Intersite repulsion and the Mott gap of the Hubbard dimer

The symmetric Hubbard dimer with two electrons has the fundamental gap √(U² + 16t²) − 2t. Its Kohn-Sham gap is 2t, so the exchange-correlation discontinuity is

Δxc = √(U² + 16t²) − 4t.

This result assumes that electrons repel each other on the same site and nowhere else. This page drops that assumption, derives the first correction and evaluates it for a model of the V–V dimer in monoclinic VO2.

1. Model and conventions

The model is an isolated pair of vanadium sites with one orbital per site and, at half filling, two electrons. Both on-site energies are zero and the temperature is zero. With the intersite repulsion W included, the Hamiltonian is

H = −t Σσ (c₁σ† c₂σ + c₂σ† c₁σ) + U (n₁↑n₁↓ + n₂↑n₂↓) + W n₁n₂,

where nᵢ = nᵢ↑ + nᵢ↓, t > 0, U > 0 and W ≥ 0. The assumption under study is W = 0.

E(N) is the lowest energy with N electrons. The ionization energy is I = E(1) − E(2), the electron affinity is A = E(2) − E(3), and the fundamental gap is

I − A = E(1) + E(3) − 2E(2).

Two abbreviations are used throughout:

S(W) = √((U − W)² + 16t²) and S₀ = S(0) = √(U² + 16t²).

2. Where the assumption enters

One electron. It has no partner to repel, so E(1) = −t for every W.

Three electrons. One site is doubly occupied and the other singly occupied, so n₁n₂ = 2. The interaction energy is U + 2W in both arrangements, and hopping of the single hole lowers the energy by t:

E(3) = U + 2W − t.

Setting W = 0 removes the term 2W here. This is the first place where the assumption enters.

Two electrons. The ground state is a mixture of two singlets:
– the covalent singlet, with one electron on each site and interaction energy W;
– the even ionic singlet, with both electrons on one site, in equal superposition of the two sites, and interaction energy U.

Hopping connects each of the two covalent spin arrangements to each of the two ionic ones with strength t. Between the normalised combinations this gives four terms divided by √2·√2, hence a coupling of size 2t. In the basis (covalent, ionic) the matrix is

[ W    −2t ]
[ −2t    U ]

and its lower eigenvalue is

E(2) = ½ [U + W − S(W)].

The remaining two-electron states are the triplet at energy W and the odd ionic singlet at energy U. Both lie above E(2), because S(W) > |U − W|. Setting W = 0 removes the cost of the covalent state. This is the second place where the assumption enters.

Adding the pieces gives the gap for any W ≥ 0:

I − A = W + S(W) − 2t.

At W = 0 it returns √(U² + 16t²) − 2t.

3. Why the whole change belongs to exchange and correlation

The density of this model is the pair of site occupations. The Kohn-Sham system has the same hopping t, no interaction, and a potential that acts on each site separately. For two electrons with equal occupations that potential is equal on both sites. The Kohn-Sham levels then lie at −t and +t relative to it, and their gap is 2t whatever U and W are.

For a fractional electron number the ground state is a mixture of the two neighbouring integer states, provided E(N) is convex. That condition holds here. The second difference of E at N = 1 and at N = 3 is ½ [U + W + 4t − S(W)], which is positive because S(W) ≤ |U − W| + 4t. At N = 2 it is the gap itself, which is at least 2t because S(W) ≥ 4t. So E(N) consists of straight segments, and its slope jumps by I − A at N = 2.

At equal occupations this energy splits into three parts:
– The non-interacting kinetic energy is −tN below N = 2 and t(N − 4) above it. Its slope jumps by 2t.
– The Hartree energy, here ½U(n₁² + n₂²) + W n₁n₂ with nᵢ now the mean occupations, is smooth and has no jump.
– The exchange-correlation energy carries the rest.

Therefore

Δxc(W) = W + S(W) − 4t.

The repulsion W changes the gap and leaves the Kohn-Sham gap alone, so its full effect appears in the discontinuity.

4. The first correction

Expanding S(W) about W = 0 gives

S(W) = S₀ − (U/S₀) W + (8t²/S₀³) W² + …

and the discontinuity becomes

Δxc(W) = √(U² + 16t²) − 4t + W (1 − U/S₀) + (8t²/S₀³) W² + …

The first correction is

δ₁ = W (1 − U/S₀).

It is positive for W > 0, so intersite repulsion widens the gap.

Its meaning follows from the Hellmann-Feynman theorem, by which the first-order change of each energy is W times the mean of n₁n₂. That mean is 0 for one electron and 2 for three. For two electrons it equals the covalent weight 1 − P, where P is the weight of the ionic singlet in the ground state at W = 0. So

δ₁ = W [0 + 2 − 2(1 − P)] = 2PW, with P = ½ (1 − U/S₀).

The correction counts how much ionic character survives in the two-electron ground state. This fixes both limits:

– Weak on-site coupling, U → 0: P → ½ and δ₁ → W. The discontinuity at W = 0 starts with U²/(8t), which is second order in U, whereas the intersite term is first order in W.
– Strong on-site coupling, t → 0 at fixed U: δ₁ → 8t²W/U², which vanishes. The limit Δxc → U survives the correction.

The full formula shows the condition for that second limit. At t → 0 it gives W + |U − W|, which is U for W < U and 2W − U for W > U. In the second case the two-electron ground state has become ionic.

A shortcut to avoid: replacing U by U − W in the formula for W = 0. The difference U − W does govern the mixing inside E(2), but the gap also contains the separate term +W. The shortcut has the first-order change −WU/S₀, which has the wrong sign.

5. Size in the V–V dimer model

The parameters are assumed: t = 0.7 eV, U = 4 eV and W = 1 eV. The results are those of the two-site model with these parameters and are no prediction of the band gap of VO2.

Without intersite repulsion:
– fundamental gap: 3.48 eV
– Kohn-Sham gap: 1.40 eV
– Δxc: 2.08 eV

The ionic weight is P = 0.0904, and the first correction is

δ₁ = 2PW = 0.181 eV,

or 8.68 % of the discontinuity at W = 0.

The full change, W + S(W) − S₀, is 0.221 eV. The part beyond first order can be bounded. The second derivative of S at any x between 0 and W is 16t²/S(x)³, and for W ≤ U the function S(x) falls as x goes from 0 to W. Taylor's theorem then places the remainder between 8t²W²/S₀³ and 8t²W²/S(W)³. Here these bounds are 0.0337 eV and 0.0567 eV, and the remainder itself is 0.0403 eV.

Other assumed values of W, with t and U unchanged, give:
– W = 0.5 eV: first order 0.0904 eV, full change 0.0996 eV
– W = 1.0 eV: first order 0.181 eV, full change 0.221 eV
– W = 2.0 eV: first order 0.362 eV, full change 0.558 eV

The plot below shows the first correction δ₁ and the full change of Δxc as functions of W, with t = 0.7 eV and U = 4 eV held fixed. The two curves start with the same slope, and the full change then bends upward, so the first correction falls increasingly short as W grows.

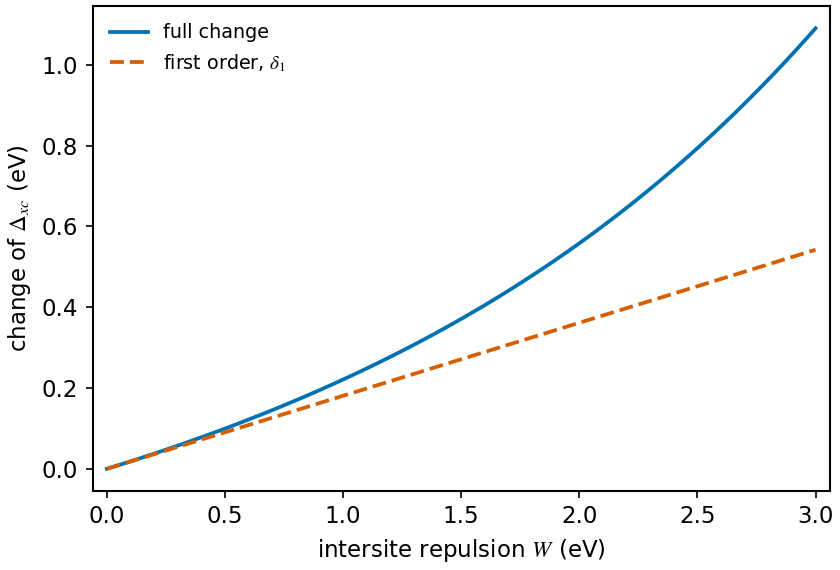

The ratio δ₁/W = 1 − 1/√(1 + 16t²/U²) depends on U/t alone and falls as U/t rises. With t unchanged it is 0.419 for an assumed U of 2 eV and 0.0938 for an assumed U of 6 eV.

6. What a single determinant makes of the same term

In restricted Hartree-Fock theory both electrons occupy the bonding orbital. That determinant contains the covalent and the ionic singlet with weight ½ each, so its energy is −2t + ½(U + W). The one- and three-electron determinants built from the same orbitals have the energies E(1) and E(3) of section 2. By Koopmans' theorem the Hartree-Fock orbital gap is therefore

(−t) + (U + 2W − t) − 2[−2t + ½(U + W)] = 2t + W.

The intersite term enters with the full W because the determinant has P = ½ at every U. The correlated ground state has a smaller P, and this loss of ionic weight is the static correlation of the dimer. For the parameters of section 5, Hartree-Fock theory overestimates the first-order effect of W by the factor 1/(2P) = 5.53.

The same term can be read as non-local exchange. The Fock operator contains the intersite element −W⟨c₂σ†c₁σ⟩, and the filled bonding orbital has ⟨c₂σ†c₁σ⟩ = ½. Exchange thus raises the hopping from t to t + W/2. A Kohn-Sham potential acts on each site separately and cannot do this, which is why W reappears in Δxc.

Now let a hybrid scheme keep a fraction a of the Fock exchange, with the rest of its potential local and equal on both sites. Its hopping is t + aW/2 and its orbital gap is 2t + aW. It reproduces the first correction δ₁ if

a = 2P = 1 − U/S₀,

which is 0.181 here. Even with this choice the orbital gap lacks the part √(U² + 16t²) − 4t, which is present at W = 0. The fraction repairs the intersite term and leaves the on-site Mott contribution in the discontinuity.

7. Summary

For an isolated symmetric dimer at half filling and zero temperature, with t > 0, U > 0 and W ≥ 0:

Δxc = W + √((U − W)² + 16t²) − 4t
    = √(U² + 16t²) − 4t + 2PW + terms of order W²,

with P = ½ [1 − U/√(U² + 16t²)]. In the V–V dimer model with the parameters of section 5, the first correction raises Δxc from 2.08 eV to 2.26 eV, and the full formula gives 2.30 eV.